\section*{Cancellation theorem for interleaved exposures in a linear resist}

\textbf{Problem.} A projection system of wavelength $\lambda$ and wafer-side numerical aperture $\mathrm{NA}$ forms a line-and-space image of pitch $p$. The image is exposed $N\ge 2$ times with equal dose, each exposure being displaced by $p/N$ from the one before.
\begin{itemize}
\item[(a)] Find the highest spatial frequency that one image can contain.
\item[(b)] Find which harmonics survive in the total dose.
\item[(c)] Show that the total dose is uniform if $N/p>2\,\mathrm{NA}/\lambda$, and that a linear resist then prints no pattern.
\item[(d)] Show that no choice of doses and displacements gives a pitch below $\lambda/(2\,\mathrm{NA})$.
\item[(e)] Show by an example where the linearity of the resist enters.
\item[(f)] Evaluate the case of two EUV exposures of 32 nm pitch, displaced by 16 nm, at $\mathrm{NA}=$ 0.33 and $\lambda=$ 13.5 nm.
\end{itemize}

\subsection*{Premises and conventions}

The coordinate $x$ runs across the lines in the plane of the wafer. All lengths are wafer-side lengths, and spatial frequencies are counted in cycles per unit length. The derivation uses four premises.
\begin{enumerate}
\item The light is monochromatic. The source consists of mutually incoherent points $s$, so their intensities add. For an extended source the sum over $s$ stands for an integral.
\item The pupil transmits a plane wave of transverse frequency $(f,g)$ only if $f^2+g^2\le(\mathrm{NA}/\lambda)^2$. The film stack on the wafer is laterally uniform, so it preserves transverse frequencies.
\item A displacement translates the image without changing its shape, and an earlier exposure does not alter the optical properties of the resist.
\item The resist is linear: its latent image $R$ depends on the total dose $D$ through
\begin{equation}
R(x)=R_0+\int_{-\infty}^{\infty}K(u)\,D(x-u)\,du ,
\label{eq:resist}
\end{equation}
with a constant $R_0$ and an absolutely integrable kernel $K$. Development at $x$ depends on the value $R(x)$ alone, for instance through a threshold.
\end{enumerate}

\subsection*{(a) Band limit of one image}

Let source point $s$ correspond to the transverse frequency $(f_s,g_s)$. A mask of period $p$ adds integer multiples of $1/p$ to the frequency along $x$. At a fixed depth in the resist the field from this source point is therefore
\begin{equation}
\mathbf E_s(x,y)=e^{2\pi i(f_sx+g_sy)}\sum_n \mathbf A_{s,n}\,e^{2\pi i n x/p}.
\label{eq:field}
\end{equation}
The vector amplitude $\mathbf A_{s,n}$ vanishes unless the order passes the pupil, which requires
\begin{equation}
\left|f_s+\frac{n}{p}\right|\le\frac{\mathrm{NA}}{\lambda}.
\label{eq:pupil}
\end{equation}
A bounded interval contains finitely many such frequencies, so the sum in \eqref{eq:field} is finite.

The dose is proportional to the squared field, summed over the source. With the constant of proportionality and the exposure time absorbed in the amplitudes, the dose of one exposure is
\begin{equation}
I(x)=\sum_s\mathbf E_s\cdot\mathbf E_s^*=\sum_m c_m\,e^{2\pi i m x/p},
\qquad
c_m=\sum_s\sum_n \mathbf A_{s,n+m}\cdot\mathbf A_{s,n}^* .
\label{eq:image}
\end{equation}
The common phase factor in \eqref{eq:field} has cancelled. A term of $c_m$ can differ from zero only if the orders $n+m$ and $n$ both satisfy \eqref{eq:pupil}. The triangle inequality then gives
\begin{equation}
\frac{|m|}{p}=\left|\left(f_s+\frac{n+m}{p}\right)-\left(f_s+\frac{n}{p}\right)\right|
\le\frac{2\,\mathrm{NA}}{\lambda}.
\label{eq:triangle}
\end{equation}
Hence
\begin{equation}
c_m=0\quad\text{whenever}\quad \frac{|m|}{p}>\frac{2\,\mathrm{NA}}{\lambda}.
\label{eq:band}
\end{equation}
The highest frequency that one image can contain is $2\,\mathrm{NA}/\lambda$. This holds for every source shape admitted by the premises, because $f_s$ has dropped out of \eqref{eq:triangle}.

\subsection*{(b) Sum of the displaced images}

Number the exposures $j=0,1,\dots,N-1$. By premise 3 the total dose is
\begin{equation}
D(x)=\sum_{j=0}^{N-1}I\!\left(x-\frac{jp}{N}\right)
=\sum_m c_m\,G_m\,e^{2\pi i m x/p},
\qquad
G_m=\sum_{j=0}^{N-1}e^{-2\pi i m j/N}.
\label{eq:sum}
\end{equation}
The two sums may be exchanged because both are finite. The factor $G_m$ is a geometric sum with ratio $r=e^{-2\pi i m/N}$. Two cases arise.
\begin{itemize}
\item If $m$ is a multiple of $N$, then $r=1$. Each of the $N$ terms equals 1, and $G_m=N$.
\item If $m$ is not a multiple of $N$, then $r\ne1$, while $r^N=e^{-2\pi i m}=1$. Therefore
\begin{equation}
G_m=\frac{1-r^N}{1-r}=0 .
\label{eq:zero}
\end{equation}
\end{itemize}
Writing the surviving orders as $m=qN$ with integer $q$ gives
\begin{equation}
D(x)=N\sum_q c_{qN}\,e^{2\pi i qN x/p}.
\label{eq:survive}
\end{equation}
Only harmonics whose order is a multiple of $N$ remain. Each keeps the coefficient it had in the single image, multiplied by $N$. The summation creates no harmonic that the single image lacked.

\subsection*{(c) Uniform dose}

Let $N/p>2\,\mathrm{NA}/\lambda$. For every $q\ne0$ the frequency of the corresponding term in \eqref{eq:survive} satisfies
\begin{equation}
\frac{|q|N}{p}\ge\frac{N}{p}>\frac{2\,\mathrm{NA}}{\lambda},
\label{eq:above}
\end{equation}
so $c_{qN}=0$ by \eqref{eq:band}. The term $q=0$ alone is left:
\begin{equation}
\boxed{\,D(x)=N c_0,\qquad c_0=\frac1p\int_0^p I(x)\,dx\,}
\label{eq:uniform}
\end{equation}
The total dose is $N$ times the mean dose of one exposure at every $x$.

Inserting a constant dose into \eqref{eq:resist} gives
\begin{equation}
R(x)=R_0+N c_0\int_{-\infty}^{\infty}K(u)\,du ,
\label{eq:flat}
\end{equation}
which does not depend on $x$. By premise 4 development has the same outcome everywhere, so no line edge forms. A steeper development threshold does not help, since it acts on a constant.

\subsection*{(d) No gain in pitch}

Suppose instead that the sum \eqref{eq:survive} is not uniform. Then some $c_{qN}$ with $q\ne0$ differs from zero, and \eqref{eq:band} requires $N/p\le|q|N/p\le2\,\mathrm{NA}/\lambda$, that is
\begin{equation}
\frac pN\ge\frac{\lambda}{2\,\mathrm{NA}} .
\label{eq:limit}
\end{equation}
One exposure can already produce this pitch. Two mutually coherent plane waves with parallel fields, equal amplitude $a$ and transverse frequencies $\pm N/(2p)$ both pass the pupil when \eqref{eq:limit} holds, and they give
\begin{equation}
\left|a\,e^{i\pi N x/p}+a\,e^{-i\pi N x/p}\right|^2
=2|a|^2\left[1+\cos\frac{2\pi N x}{p}\right].
\label{eq:twobeam}
\end{equation}
Interleaving thus gains no pitch in either case.

The conclusion extends to unequal exposures. Let exposure $j$ have relative dose $w_j$ and displacement $s_j$. Then
\begin{equation}
\sum_j w_j\,I(x-s_j)=\sum_m c_m W_m\,e^{2\pi i m x/p},
\qquad
W_m=\sum_j w_j\,e^{-2\pi i m s_j/p}.
\label{eq:weights}
\end{equation}
Where $c_m=0$, the product $c_mW_m$ is zero too, so the total obeys the same band limit. A function of period $P<\lambda/(2\,\mathrm{NA})$ has all its harmonics of nonzero order at frequencies of at least $1/P$, above the band limit. Such a total dose must be constant. By \eqref{eq:resist} the kernel multiplies each harmonic by
\begin{equation}
\widehat K\!\left(\frac mp\right)=\int_{-\infty}^{\infty}K(u)\,e^{-2\pi i m u/p}\,du ,
\label{eq:kernel}
\end{equation}
so it cannot restore a missing harmonic either.

\subsection*{(e) Where linearity enters}

Replace premise 4 by a model in which each exposure is first converted into a response proportional to the square of its own dose, and these responses are then added. Take $N=2$ and the images $1\pm V\cos\theta$ in units of their mean dose, with $\theta=2\pi x/p$. The summed response is
\begin{equation}
(1+V\cos\theta)^2+(1-V\cos\theta)^2
=2\left(1+V^2\cos^2\theta\right)
=2+V^2+V^2\cos2\theta .
\label{eq:square}
\end{equation}
For $V\ne0$ it contains the frequency $2/p$, even if $2/p>2\,\mathrm{NA}/\lambda$. The squaring creates the second harmonic separately in each exposure, and the half-period displacement removes the first. The order of the operations matters: squaring the total dose gives $(1+V\cos\theta+1-V\cos\theta)^2=4$, which is uniform. Pitch division in this model therefore requires a nonlinear step that acts on each exposure before the results are combined.

\subsection*{(f) Two EUV exposures}

For $p=$ 32 nm, $\mathrm{NA}=$ 0.33 and $\lambda=$ 13.5 nm the band limit is $2\,\mathrm{NA}/\lambda=$ 0.0489 nm$^{-1}$. The first harmonic lies at $1/p=$ 0.0312 nm$^{-1}$, inside the band. The second lies at $2/p=$ 0.0625 nm$^{-1}$, outside it. With the origin at a dose maximum, a modulated single image therefore has the form
\begin{equation}
I(x)=c_0\left[1+V\cos\frac{2\pi x}{p}\right].
\label{eq:single}
\end{equation}
Take an assumed mean dose $c_0=$ 300 J/m$^2$ and an assumed contrast $V=$ 0.6. The doses of the two exposures, in J/m$^2$, are as follows.

\begin{center}
\begin{tabular}{lccc}
Position & First exposure & Second exposure & Total \\ \hline
$x=0$ & 480 & 120 & 600 \\
$x=p/8$ & 427 & 173 & 600 \\
$x=p/2$ & 120 & 480 & 600
\end{tabular}
\end{center}

The total equals $2c_0$ at each position, as \eqref{eq:uniform} requires. The intended pitch of 16 nm lies below the limit $\lambda/(2\,\mathrm{NA})=$ 20.5 nm, and in a linear resist the two exposures leave no pattern.

The position $x$ runs over one period in the plot of the total dose, drawn for four displacements between the two exposures, with $p=$ 32 nm, $c_0=$ 300 J/m$^2$ and $V=$ 0.6 held fixed. Here $x=0$ lies midway between the dose maxima of the two exposures. The modulation shrinks as the displacement grows and vanishes at 16 nm, while the period stays at 32 nm for the smaller displacements.

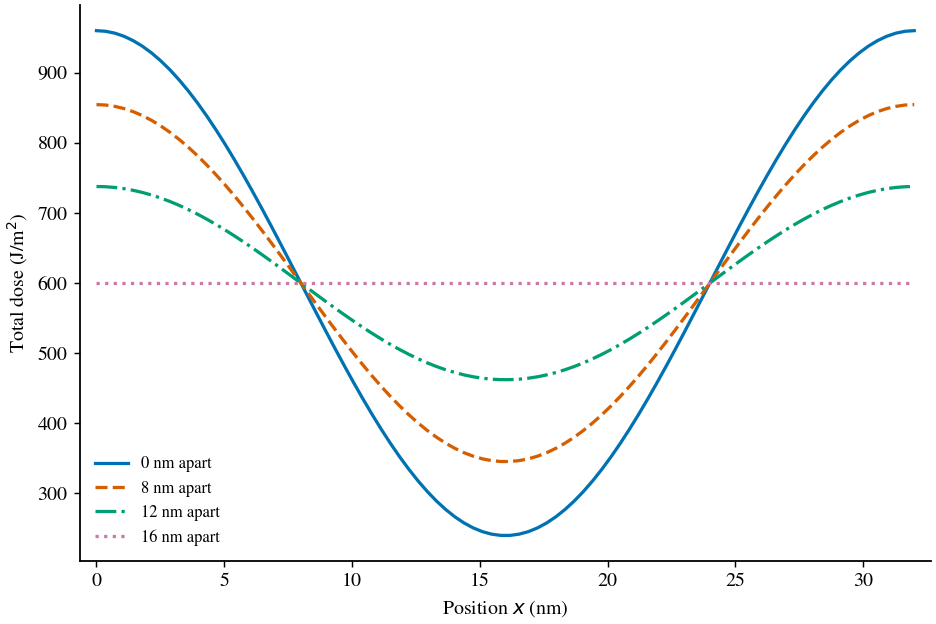

